# The bright spot behind a dot that leaks

**Student:** The intensity on the axis behind an opaque disc of radius $a$, at a gap $g$, is supposed to be $g^2/(g^2+a^2)$ of the incident intensity, with no oscillation and no wavelength in it. Take a gold dot of radius 200 nm on a clear mask, X-rays of wavelength 1 nm and a gap of 10 µm. The formula gives 0.99960 without asking how much the dot absorbs. Why should I believe that if some radiation gets through?

**Lecturer:** We need the step at which opacity is used, so let us fix the premises. The field is a scalar $U$ with time factor $e^{-i\omega t}$ and wavenumber $k=2\pi/\lambda$. A plane wave falls normally on a mask in the plane $z=0$. The half-space $z>0$ is empty and carries outgoing waves. The mask is thin: the field just behind it is a prescribed function $T(\rho)$ of the distance $\rho$ from the axis, equal to 1 in the clear area and to a constant on the dot. The intensity is $I=|U|^2$.

With $r=\sqrt{g^2+\rho^2}$ the distance from a mask point to the axial point at height $g$, the first Rayleigh–Sommerfeld integral is

$$U=-\frac{1}{2\pi}\int_0^\infty T(\rho)\,\frac{\partial}{\partial g}\!\left(\frac{e^{ikr}}{r}\right)2\pi\rho\,d\rho .$$

Since $\partial r/\partial g=g/r$ at fixed $\rho$, and $\rho\,d\rho=r\,dr$ at fixed $g$, this becomes

$$U=-\int_g^\infty T\,\frac{d}{dr}\!\left(\frac{g\,e^{ikr}}{r}\right)dr . \tag{1}$$

A ring on which $T$ is constant therefore contributes one term from each of its two boundaries.

**Student:** Then a clear mask gives $e^{ikg}$, because the term at infinity vanishes. A hole of radius $a$ in a black screen gives

$$U_{\rm hole}=e^{ikg}-\frac{g}{R}\,e^{ikR},\qquad R=\sqrt{g^2+a^2}. \tag{2}$$

By Babinet's principle I subtract the hole from the clear mask and get

$$U_{\rm disc}=\frac{g}{R}\,e^{ikR},\qquad I_0=|U_{\rm disc}|^2=\frac{g^2}{g^2+a^2}. \tag{3}$$

Where did I assume anything about absorption?

**Lecturer:** In subtracting the whole of $U_{\rm hole}$. That sets $T=0$ on the dot, and it removes the term $e^{ikg}$, which comes from the centre of the mask. One term is left, the wave from the rim. The wavelength sits in its phase, and the phase of a single term drops out of the modulus. The absence of oscillation and the absence of the wavelength both rest on that cancellation.

## Dropping the opacity

**Student:** So Babinet's principle fails for a dot that leaks?

**Lecturer:** The principle expresses the linearity of (1) in $T$, and that survives. Give the dot the uniform amplitude transmission

$$t=\tau e^{i\varphi},\qquad 0\le\tau\le1,$$

measured relative to the clear area. With our time factor, a positive $\varphi$ is a phase delay. The mask function is now that of the opaque disc plus $t$ times that of the hole, so $U=U_{\rm disc}+t\,U_{\rm hole}$. Define

$$C=\frac{g}{R},\qquad \Delta=k(R-g),$$

the obliquity factor of the rim and the phase by which the rim path lags the axial path. Then

$$U e^{-ikg}=Ce^{i\Delta}+t\left(1-Ce^{i\Delta}\right). \tag{4}$$

**Student:** The dot passes a fraction $\tau^2$ of the intensity. I would expect a correction of order $\tau^2$.

**Lecturer:** The transmitted wave is coherent with the rim wave, so the square of (4) contains a cross term, $2\,\mathrm{Re}\,[\,t\,(1-Ce^{i\Delta})\,Ce^{-i\Delta}\,]$. Written out, the intensity is $I=I_0+I_1+I_2$, with $I_0=C^2$ and

$$I_1=2\tau C\left[\cos(\Delta-\varphi)-C\cos\varphi\right], \tag{5}$$

$$I_2=\tau^2H^2,\qquad H^2=\left|1-Ce^{i\Delta}\right|^2=(1-C)^2+4C\sin^2\frac{\Delta}{2}. \tag{6}$$

Here $H$ is the modulus of the hole's field. The first correction is $I_1$, and it is linear in $\tau$, the square root of the intensity transmission. It contains $\Delta$, so it oscillates with the gap and depends on the wavelength. The series ends at $I_2$, because $U$ is linear in $t$.

**Student:** Then it has to work with no dot at all. For $\tau=1$ and $\varphi=0$, I get $I_1=2C\cos\Delta-2C^2$ and $I_2=1+C^2-2C\cos\Delta$. Adding $C^2$ gives 1, as it should. But I cannot evaluate (5) without knowing the phase of the dot.

**Lecturer:** You can bound it. The cross term is twice the real part of a number of modulus $\tau CH$, so for any phase

$$|I_1|\le2\tau CH,\qquad |I-I_0|\le2\tau CH+\tau^2H^2. \tag{7}$$

Both bounds are reached when $\varphi$ brings $t\,U_{\rm hole}$ into phase with $U_{\rm disc}$.

## The size of the correction

**Student:** Then let us put in numbers for my dot.

**Lecturer:** Radius, wavelength and gap do not fix $t$. We represent the dot by a model absorber with the assumed values $\tau$ = 0.3 and $\varphi$ = −2 rad, so that it passes 9.0 percent of the intensity. Numbers that depend on these two values belong to the model and are not properties of gold.

The geometry gives $\Delta/\pi$ = 3.9996 and $H$ = 0.00127. From (5) and (6), the first correction is $I_1$ = 6.36 × 10⁻⁴, and the remaining term is $I_2$ = 1.46 × 10⁻⁷. The axial intensity moves from 0.99960 to 1.00024.

**Student:** That is less than a part in a thousand. You promised me a term linear in $\tau$, and $\tau$ is not small. Did you choose the phase to hide it?

**Lecturer:** By (7), no phase makes $|I_1|$ exceed 7.63 × 10⁻⁴ at this $\tau$. Even with $\tau=1$, the bound on the whole correction is 0.00255. That last figure holds for any thin uniform dot of this radius, so it is independent of the assumed values. The small factor is $H$.

To see why it is small, introduce the Fresnel number $N=a^2/(\lambda g)$ and the ratio $\varepsilon=a^2/g^2$. Using $R-g=a^2/(R+g)$,

$$\Delta=\frac{2\pi N}{1+\sqrt{1+\varepsilon}}\approx\pi N\left(1-\frac{\varepsilon}{4}\right),\qquad C=\frac{1}{\sqrt{1+\varepsilon}}\approx1-\frac{\varepsilon}{2},$$

to first order in $\varepsilon$. Your setting has $\varepsilon$ = 4.00 × 10⁻⁴ and $N=4$, an even integer. The two terms in (2) are then nearly equal and nearly in phase, and their difference nearly vanishes. A hole the size of your dot has a dark point on its axis at this gap. The leak contributes $t$ times the field of that hole, so it almost cancels itself there.

**Student:** How much survives the cancellation?

**Lecturer:** For even $N$, with $\varepsilon\ll1$ and $N\varepsilon\ll1$, the expansions give

$$1-Ce^{i\Delta}\approx\varepsilon\left(\frac12+\frac{i\pi N}{4}\right).$$

The factor $Ce^{-i\Delta}$ in the cross term can be set to 1 at this order, which leaves

$$I_1\approx\tau\varepsilon\left(\cos\varphi-\frac{\pi N}{2}\sin\varphi\right). \tag{8}$$

For the model this is 6.36 × 10⁻⁴, within one percent of the value from (5). Now compare it with the amount by which (3) falls short of unity, $1-I_0$ = 4.00 × 10⁻⁴. The correction is the larger of the two. The opaque disc gives a spot slightly dimmer than the clear field, and the model dot gives one slightly brighter.

## Moving away from the even Fresnel number

**Student:** Either way the spot is as bright as the clear field to a part in a thousand. I would call the assumption harmless.

**Lecturer:** That conclusion needs the gap at which you drew it. The condition $\Delta=m\pi$, with $m$ a positive integer, means $R=g+m\lambda/2$. Squaring and solving for the gap gives

$$g_m=\frac{a^2}{m\lambda}-\frac{m\lambda}{4},\qquad m<\frac{2a}{\lambda}.$$

By (6), $H=1-C$ for even $m$ and $H=1+C$ for odd $m$. Your gap lies 1 nm from $g_4$, which is why $H$ is so small. The neighbouring odd orders are at $g_5$ = 8.00 µm and $g_3$ = 13.3 µm, and there $H$ is close to 2. Here are (3), (5) and (6) for the same model dot at five gaps.

| $g$ (µm) | $\Delta/\pi$ | $I_0$ | $I_1$ | $I_2$ | $I$ |
|---|---|---|---|---|---|
| 8 | 4.999 | 0.9994 | 0.498 | 0.360 | 1.8571 |
| 9 | 4.444 | 0.9995 | −0.331 | 0.148 | 0.8167 |
| 10 | 4.000 | 0.9996 | 6.36 × 10⁻⁴ | 1.46 × 10⁻⁷ | 1.0002 |
| 10.1 | 3.960 | 0.9996 | 0.0703 | 0.00142 | 1.0713 |
| 12 | 3.333 | 0.9997 | 0.847 | 0.270 | 2.1166 |

The opaque result stays within a part in a thousand of unity in every row, while the model's intensity falls below unity at 9 µm and exceeds 2 at 12 µm. At 8 µm, $I_2$ is more than half of $I_1$, so both terms have to be kept at this $\tau$.

The axial intensity $I$ of the model dot is plotted against the gap, together with the first-order result $I_0+I_1$ and the opaque result $I_0$, at fixed $a$ = 200 nm, $\lambda$ = 1 nm, $\tau$ = 0.3 and $\varphi$ = −2 rad. The opaque result is flat on this scale, while the model's intensity swings below and well above it. The three curves nearly meet at $g_4$, next to your gap, but are far apart at the odd order $g_5$.

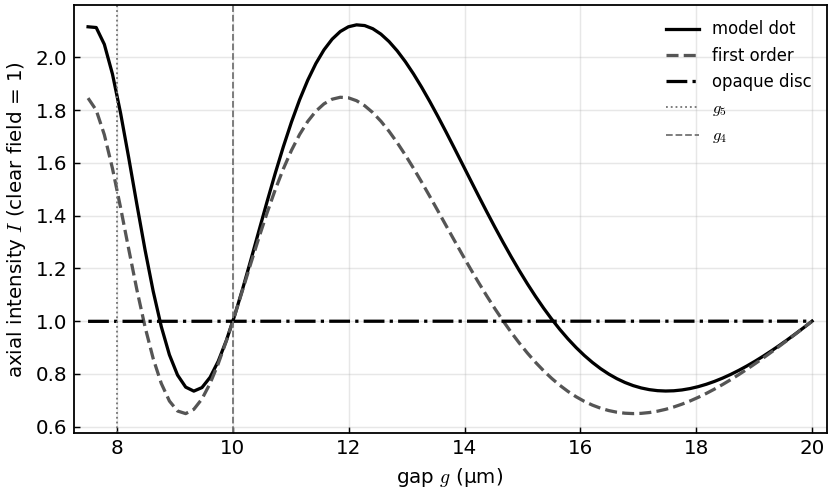

**Student:** The fourth row differs from my gap by one percent, and its correction is more than a hundred times mine. Where does such a steep dependence come from?

**Lecturer:** Regroup (4) as $t+(1-t)\,Ce^{i\Delta}$. That is a direct wave of amplitude $t$ plus a rim wave weighted by the jump $1-t$ of the mask function. Its square is

$$I=\tau^2+C^2|1-t|^2+2C\left[\tau\cos(\Delta-\varphi)-\tau^2\cos\Delta\right]. \tag{9}$$

As $\Delta$ runs through a period at fixed $C$, the intensity swings between $(C|1-t|-\tau)^2$ and $(C|1-t|+\tau)^2$. For the model these limits are 0.735 and 2.12. Your gap sits on the flank of this fringe, near a point where it crosses $I_0$.

For the slope, (9) gives $\partial I/\partial\Delta=2C\tau\sin\varphi$ when $\Delta$ is an even multiple of $\pi$. From the definition of $\Delta$, we have $\partial\Delta/\partial g=-\Delta/R$ and $\partial\Delta/\partial\lambda=-\Delta/\lambda$. Near an even $N$, to leading order in $\varepsilon$ and at fixed $t$, changes that shift $\Delta$ by much less than a radian therefore give

$$\delta I\approx-2\pi N\tau\sin\varphi\left(\frac{\delta g}{g}+\frac{\delta\lambda}{\lambda}\right). \tag{10}$$

Unlike (8), this has no factor $\varepsilon$. The coefficient of the bracket is 6.86 for the model. It predicts a rise of 0.0686 from the third row to the fourth, against 0.0711 from the full expression.

## A spread of wavelengths

**Student:** Then I will use a band of wavelengths. The fringe should average away and give me back the opaque result, which is the same for every wavelength.

**Lecturer:** Take mutually incoherent components spread uniformly in $k$ over a band of relative full width $w$, and take $t$ to be the same across the band. Let $\Delta$ now denote the value at the band centre. The phase is proportional to $k$, so averaging multiplies both oscillating cosines in (9) by

$$S=\int_{-1/2}^{1/2}\cos(w\Delta s)\,ds=\frac{\sin(w\Delta/2)}{w\Delta/2}.$$

With $|1-t|^2=1-2\tau\cos\varphi+\tau^2$, the mean intensity obeys

$$\bar I-I_0=2\tau C\left[S\cos(\Delta-\varphi)-C\cos\varphi\right]+\tau^2\left(1+C^2-2CS\cos\Delta\right). \tag{11}$$

The fringe disappears at $S=0$, but the first-order term $-2\tau C^2\cos\varphi$ remains. It arises because the leak changes the strength of the rim wave, and averaging over the phase $\Delta$ leaves that strength untouched.

At your gap, the oscillating part was cancelling this steady part, so a band spoils the cancellation. An assumed width $w$ = 0.1 raises the model's correction to 0.0283. At $w=2\pi/\Delta$, which is 0.500, the factor $S$ vanishes and the correction is 0.430.

## How opaque is opaque enough

**Student:** Then what must $\tau$ be for me to use (3) without knowing the phase or watching the gap?

**Lecturer:** Put $C<1$ and $H\le1+C<2$ into (7). For any gap, wavelength and phase,

$$|I-I_0|\le4\tau+4\tau^2=(1+2\tau)^2-1.$$

An error of at most $\eta$, in units of the clear-field intensity, is therefore guaranteed by

$$\tau\le\frac{\sqrt{1+\eta}-1}{2}. \tag{12}$$

For $\eta$ = 0.1, the limit is $\tau$ = 0.0244, an intensity transmission of 5.96 × 10⁻⁴. The condition has almost no slack: a dot with that $\tau$ and with $\varphi=\pi$, at a gap of 8 µm, has a correction of 0.09995.

**Student:** So, for a scalar field, a normally incident plane wave and a thin, uniform, circular dot, $g^2/(g^2+a^2)$ is the case $t=0$, and the first correction is (5), linear in the transmitted amplitude. At my gap it is 6.36 × 10⁻⁴ for the model dot because $N$ is even. At 8 µm, where $N$ is odd, the same dot gives 0.498.